Lifetime of a microbubble in a gas-saturated liquid

1. Question and conventions

I want the time τ that a gas bubble of initial radius R₀ takes to vanish in a liquid saturated with the same gas at the ambient pressure p₀. From it I want the waiting time after which the bubble has dropped below the size threshold of a particle counter.

I measure the distance r from the centre of the bubble, write R(t) for its radius and Ṙ for dR/dt. All pressures are absolute. The amount of gas in the bubble is n, in moles, and c(r, t) is the amount of dissolved gas per volume of liquid. I count a flow of gas as positive when it leaves the bubble. T is the temperature, R_g the molar gas constant, D the diffusion coefficient of the dissolved gas and γ the surface tension.

H is the molar solubility per pressure: liquid in equilibrium with the gas at pressure p holds the concentration c = Hp, so H has the unit mol/(m³ Pa). I abbreviate

Λ = H R_g T.   (1)

An ideal gas at pressure p has the molar concentration p/(R_g T). Hence Λ is a pure number, the equilibrium ratio of the concentration in the liquid to that in the gas.

2. Premises

P1. A single spherical bubble sits in an unbounded, incompressible liquid. There is no gravity and no imposed flow, so the problem is spherically symmetric.

P2. The temperature is uniform and constant, and D, H and γ are positive constants. The interface is a clean surface whose mechanical property is the tension γ.

P3. The bubble contains one ideal gas at a uniform pressure p_b. The liquid is nonvolatile, and the dissolved gas adds no volume to it.

P4. The bubble is in mechanical equilibrium with liquid at the constant pressure p₀. Viscous and inertial stresses are left out of the force balance.

P5. The liquid at the interface is in equilibrium with the gas in the bubble, so Henry's law gives c(R, t) = H p_b.

P6. Far from the bubble the liquid is saturated at the ambient pressure: c tends to Hp₀ as r → ∞. No dissolved gas is made or consumed in the liquid.

P7. The dissolved gas obeys Fick's law, and its transport is quasi-steady. By this I mean that at each instant from t = 0 on, c is the steady diffusion profile in motionless liquid around a sphere of the current radius.

Sections 3 to 7 use P1 to P7 as they stand. In section 8 I evaluate the terms that P7 drops, and in section 9 I relax P6 to admit the oxygen released by hydrogen peroxide.

3. Pressure and gas content of the bubble

I displace the interface by a small amount δR. The volume changes by 4πR² δR and the area by 8πR δR. By P4 the work of the pressure difference equals the change of surface energy:

(p_b − p₀) 4πR² δR = γ 8πR δR.

Dividing by 4πR² δR gives the Young–Laplace relation,

p_b = p₀ + 2γ/R.   (2)

By P3 the content of the bubble is p_b times its volume, divided by R_g T. With (2) this is

n(R) = (4πR³/3)(p₀ + 2γ/R)/(R_g T) = 4πR²(p₀R + 2γ)/(3R_g T).   (3)

Differentiating p₀R³ + 2γR² gives 3p₀R² + 4γR, so

dn/dR = 4πR(3p₀R + 4γ)/(3R_g T).   (4)

This is positive for every R > 0, and n(0) = 0. The content therefore fixes the radius uniquely: the bubble shrinks when it loses gas, and its radius reaches zero when its content does. The pressure (2) grows without bound as R → 0, but the volume falls as R³, so the product in (3) still tends to zero.

4. The dissolved gas around the bubble

Inserting (2) into P5 gives the concentration at the interface,

c(R, t) = Hp₀ + 2γH/R.   (5)

By P6 the concentration far away is Hp₀. The liquid at the interface thus holds an excess 2γH/R over the distant liquid. This excess, which comes from surface tension, drives gas out of the bubble even though the bulk liquid is saturated.

To see what P7 removes, I first write the full transport equation. Incompressibility requires the same volume flow 4πr²v through every sphere around the bubble, where v is the radial velocity of the liquid. No liquid crosses the interface (P3), so v = Ṙ at r = R, and therefore v = R²Ṙ/r². Conservation of the dissolved gas, with the flux cv − D ∂c/∂r, then reads

∂c/∂t + (R²Ṙ/r²) ∂c/∂r = (D/r²) ∂/∂r (r² ∂c/∂r).   (6)

P7 sets the left side to zero. Then r² ∂c/∂r does not depend on r; I call it −A. A second integration gives c = B + A/r. The condition at infinity fixes B = Hp₀, and (5) requires A/R = 2γH/R, so A = 2γH. The profile is

c = Hp₀ + 2γH/r   for r ≥ R.   (7)

The radius has cancelled. As the bubble shrinks, its interface moves inward along one fixed concentration curve, and at each position the curve has the value that (5) demands.

5. The rate of gas loss

The flux through the moving interface, measured relative to that interface, is c(v − Ṙ) − D ∂c/∂r at r = R. The first term vanishes because v = Ṙ there. From (7), ∂c/∂r = −2γH/r². Multiplying the diffusive flux by the area of the bubble, I obtain the outflow in moles per unit time:

J = 4πR² · D · 2γH/R² = 8πDHγ.   (8)

J does not depend on the radius. I can see the reason by writing it as the product of the diffusive conductance of a sphere, 4πRD, and the concentration excess, 2γH/R. The conductance falls in proportion to R while the excess rises in proportion to 1/R.

6. The lifetime

Conservation of gas gives dn/dt = −J. Since J is constant, the content falls linearly from its initial value n₀ = n(R₀):

n(t) = n₀ − Jt.   (9)

By section 3 the bubble is gone when n = 0, which happens at τ = n₀/J. Inserting (3) and (8),

τ = [4πR₀²(p₀R₀ + 2γ)/(3R_g T)] / (8πDHγ).

The numerical factors combine to 4π/(3 · 8π) = 1/6, and under P1 to P7 the lifetime is

τ = R₀²(p₀R₀ + 2γ)/(6 D H R_g T γ).   (10)

The numerator has the unit m² · N/m. In the denominator H R_g T = Λ is a pure number and Dγ has the unit (m²/s) · N/m, so the quotient is a time.

I also need the speed of the interface, and it gives a second route to (10). The chain rule turns dn/dt = −J into (dn/dR) Ṙ = −J. With (4), (8) and (1),

Ṙ = −6DΛγ/[R(3p₀R + 4γ)].   (11)

I separate the variables and integrate while the radius runs from R₀ to R:

6DΛγ t = p₀(R₀³ − R³) + 2γ(R₀² − R²).   (12)

Setting R = 0 returns (10).

To display the dependence on size I introduce a length ℓ, a scaled radius x and a time t_c:

ℓ = 2γ/p₀,   x = R/ℓ,   t_c = ℓ²/(3DΛ).   (13)

At R = ℓ the capillary pressure 2γ/R equals the ambient pressure. With x₀ = R₀/ℓ I have p₀R₀ + 2γ = 2γ(1 + x₀), and (10) takes the two equivalent forms

τ = t_c x₀²(1 + x₀) = p₀R₀³/(6DΛγ) + R₀²/(3DΛ).   (14)

The first term of the sum is the time needed to remove the gas that would fill the initial volume at pressure p₀. The second is the time needed to remove the additional gas packed in by the capillary pressure. Their ratio is x₀. For R₀ ≫ ℓ the lifetime therefore tends to the cubic term, and for R₀ ≪ ℓ it tends to the quadratic term, which contains neither γ nor p₀. In that second limit the content and the outflow are both proportional to γ, which is why γ cancels.

Between these limits the local exponent is

d ln τ/d ln R₀ = (2 + 3x₀)/(1 + x₀),   (15)

which rises from 2 to 3 as x₀ grows. Equation (14) also shows that τ diverges as γ → 0 at fixed R₀, in agreement with the vanishing of the outflow (8).

7. Radius history and waiting time before a counter

In the scaled variables, (12) becomes

x²(1 + x) = y,   where y = (τ − t)/t_c.   (16)

The left side increases monotonically from zero for x ≥ 0, so each y ≥ 0 has one root with x ≥ 0. To find it I substitute x = (2C − 1)/3, which gives x²(1 + x) = (2/27)(4C³ − 3C + 1). The equation is then 4C³ − 3C = 27y/2 − 1. The triple-angle identities 4cos³θ − 3cos θ = cos 3θ and 4cosh³θ − 3cosh θ = cosh 3θ solve it:

R = ℓ(2C − 1)/3, with
C = cosh[(1/3) arcosh(27y/2 − 1)]   for y ≥ 4/27,
C = cos[(1/3) arccos(27y/2 − 1)]   for 0 ≤ y ≤ 4/27.   (17)

The two branches meet at C = 1, where R = ℓ/3. At y = 0 the principal value of the arccosine gives C = cos(π/3) = 1/2 and hence R = 0, as required.

By (11) the speed of the interface increases as the radius falls. Putting x = x₀/2 in (16), I find that the fraction of the lifetime still left when the radius has halved is (2 + x₀)/[8(1 + x₀)]. This lies between 1/8 and 1/4, so the bubble spends more than three quarters of its life above half its initial radius.

I model the counter as an ideal device that registers every object whose radius exceeds a threshold R_th, with R_th < R₀. Let τ(R) denote (10) evaluated for the initial radius R. By (12) the bubble reaches the threshold after the waiting time

t_w = τ(R₀) − τ(R_th).   (18)

Since τ(R) increases with R, a bubble that starts smaller than R₀ reaches the threshold sooner. Consider a sample whose bubbles each obey P1 to P7 and start with radii of at most R₀. After a hold of t_w none of them is registered, while an insoluble particle larger than R_th is still registered.

8. The terms dropped by the quasi-steady premise

P7 removes the two terms on the left of (6), and it takes the profile to be in place at t = 0. I examine these three points in turn.

The time derivative comes first. The profile (7) contains neither R nor t, so ∂c/∂t vanishes on it at every fixed point in the liquid.

For the convective term, I insert (7) and get the magnitude 2γH R²|Ṙ|/r⁴. The right side of (6) consists of two parts, D ∂²c/∂r² and (2D/r) ∂c/∂r, which cancel each other and have the magnitude 4DγH/r³ each. The ratio of the convective term to either part is R²|Ṙ|/(2Dr). It is largest at the interface, where by (11) it equals

η = R|Ṙ|/(2D) = 3Λγ/(3p₀R + 4γ) ≤ 3Λ/4.   (19)

This bound holds throughout the life of the bubble, including the last stage, in which |Ṙ| diverges.

To measure the effect of the initial profile, I solve a comparison problem. A sphere of fixed radius R₀ is placed at t = 0 in motionless liquid of uniform concentration Hp₀, and its surface is held at the concentration (5). For the excess w = c − Hp₀, the product rw obeys the one-dimensional diffusion equation ∂(rw)/∂t = D ∂²(rw)/∂r². It is zero initially and equals 2γH at r = R₀. The solution with these conditions is

w = (2γH/r) erfc[(r − R₀)/(2√(Dt))].   (20)

The derivative of erfc at zero argument is −2/√π. The outflow −4πR₀²D ∂w/∂r at the surface is therefore J[1 + R₀/√(πDt)], which tends to (8) at long times. Its integral from 0 to τ is Jτ(1 + ε), where, with (14),

ε = 2R₀/√(πDτ) = √[12Λ/(π(1 + x₀))] ≤ √(12Λ/π).   (21)

So ε is the extra fraction of gas that the fixed sphere gives off during the time τ when the profile has to build up from uniform liquid. Both η and ε tend to zero with Λ, uniformly in the radius. I accordingly take Λ ≪ 1 as the consistency condition for P7.

9. An oxygen source in the liquid

For oxygen bubbles in dilute hydrogen peroxide I add one premise. The peroxide decomposes uniformly in the bulk by 2 H₂O₂ → 2 H₂O + O₂, with a first-order rate constant k, and its concentration c_P is held fixed. Two moles of peroxide give one mole of oxygen, so dissolved oxygen appears at the constant rate

q = k c_P/2   (22)

per unit volume. I take the liquid to be saturated at t = 0. In place of P6, the distant concentration is now Hp₀ + qt, and q is added to the right side of (6).

I subtract the distant concentration and redefine w = c − Hp₀ − qt. The time derivative of qt cancels the source, so w obeys the source-free equation (6), and I apply P7 to w. Its value at the interface is 2γH/R − qt, and it vanishes at infinity, so w = (2γH − qtR)/r. The step that led to (8) now gives the outflow

J_q = 4πD(2γH − qtR) = J[1 − β (t/τ)(R/R₀)],   (23)

where τ is still the lifetime (10) without a source and

β = qτR₀/(2γH).   (24)

I write u = t/τ. As long as u < 1/β and R ≤ R₀, the outflow (23) is positive. The bubble thus starts by shrinking and cannot return to R₀ within that interval. With 0 ≤ R ≤ R₀ in (23), the outflow is bounded by J(1 − βu) ≤ J_q ≤ J. I integrate over time and use Jτ = n₀ to get, for as long as the bubble exists in that interval,

1 − u ≤ n/n₀ ≤ 1 − u + βu²/2.   (25)

The lower bound shows that the bubble cannot vanish before u = 1. For β < 1/2 the upper bound has its first zero at u = [1 − √(1 − 2β)]/β = 2/[1 + √(1 − 2β)]. This zero lies below 1/β, inside the interval in which (25) was derived, and the bubble must have vanished by then. The lifetime τ_q with the source therefore satisfies

τ ≤ τ_q ≤ 2τ/[1 + √(1 − 2β)]   for β < 1/2.   (26)

Expanding the upper bound gives τ(1 + β/2 + …), so τ_q tends to (10) as β → 0.

The bound refers to a bubble that is present when the liquid is just saturated. For a bubble of radius R₀ introduced at a later time t, the first form of (23) shows that the initial outflow changes sign at

t* = 2γH/(qR₀) = τ/β.   (27)

A bubble of that radius introduced after t* takes up gas. Both t and R then increase, so (23) stays negative and the bubble keeps growing.

10. Numerical illustration: an oxygen bubble in dilute hydrogen peroxide

I take an oxygen bubble of radius R₀ = 5 μm at T = 300 K and p₀ = 100 kPa. The liquid is saturated with oxygen at p₀ when t = 0 and contains c_P = 100 mol/m³ of peroxide. The counter threshold is a radius of R_th = 0.5 μm.

I describe the solution as a model liquid with four assumed parameters: γ = 0.07 N/m, D = 2 × 10⁻⁹ m²/s, H = 10⁻⁵ mol/(m³ Pa) and k = 10⁻⁶ s⁻¹. All the results below belong to this model.

Equations (1) and (13) give Λ = 0.0249, ℓ = 1.40 μm, x₀ = 3.57 and t_c = 13.1 ms. By (2) the initial pressure in the bubble is 128 kPa. The distant liquid holds 1 mol/m³ of oxygen, and by (5) the liquid at the interface initially holds 0.280 mol/m³ more.

From (3) the bubble starts with n₀ = 2.69 × 10⁻¹⁴ mol of oxygen, and from (8) it loses J = 3.52 × 10⁻¹⁴ mol/s. The lifetime (10) is

τ = 0.764 s.

In the sum (14), the cubic term contributes 0.597 s and the quadratic term 0.167 s. The local exponent (15) is 2.78. Equations (17) and (2) give the following history.

At t = τ/4: R = 4.51 μm and p_b = 131 kPa.
At t = τ/2: R = 3.89 μm and p_b = 136 kPa.
At t = 3τ/4: R = 3.01 μm and p_b = 146 kPa.
At t = 9τ/10: R = 2.13 μm and p_b = 166 kPa.

The convective ratio (19) starts at η = 0.00294 and is bounded by 0.0187 over the whole life of the bubble. The start-up fraction (21) of the fixed-radius comparison problem is ε = 0.144.

The peroxide supplies oxygen at q = 5.00 × 10⁻⁵ mol/(m³ s), which makes β = 1.36 × 10⁻⁴. This is below 1/2, so (26) applies, and the source lengthens the quasi-steady lifetime by at most 0.0521 ms. By (27), a bubble of the same radius would grow if it were introduced more than t* = 5600 s after the moment of saturation.

For the bubble present in the just-saturated liquid, I evaluate (18) without the source. It falls below the counter threshold after t_w = 0.761 s and vanishes 2.27 ms later.

The lifetime bends from the quadratic term of (14) for small bubbles to the cubic term for large ones, and the two terms cross at R₀ = ℓ = 1.40 μm. The plot shows τ without the source against the initial radius on logarithmic axes, at T = 300 K and p₀ = 100 kPa, with γ, D and H held at the assumed values. By (18), the waiting time for any R₀ above the threshold is the lifetime at R₀ less the 2.27 ms at R_th.

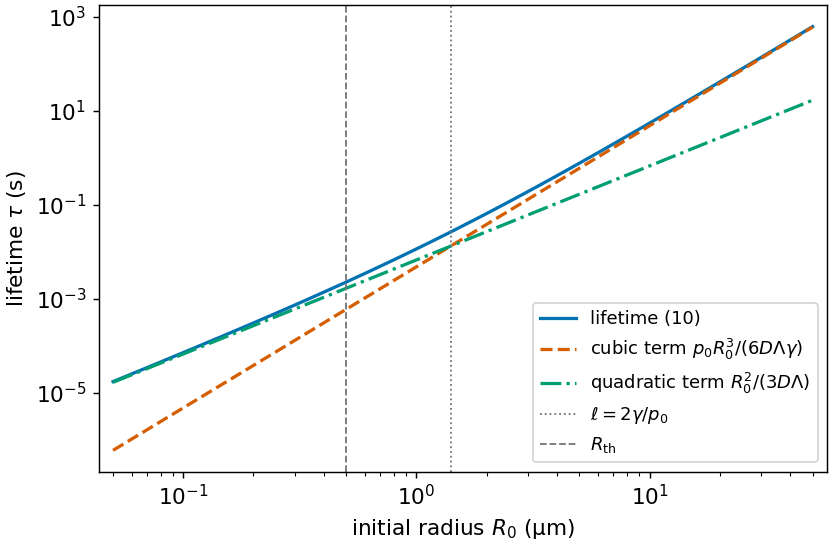

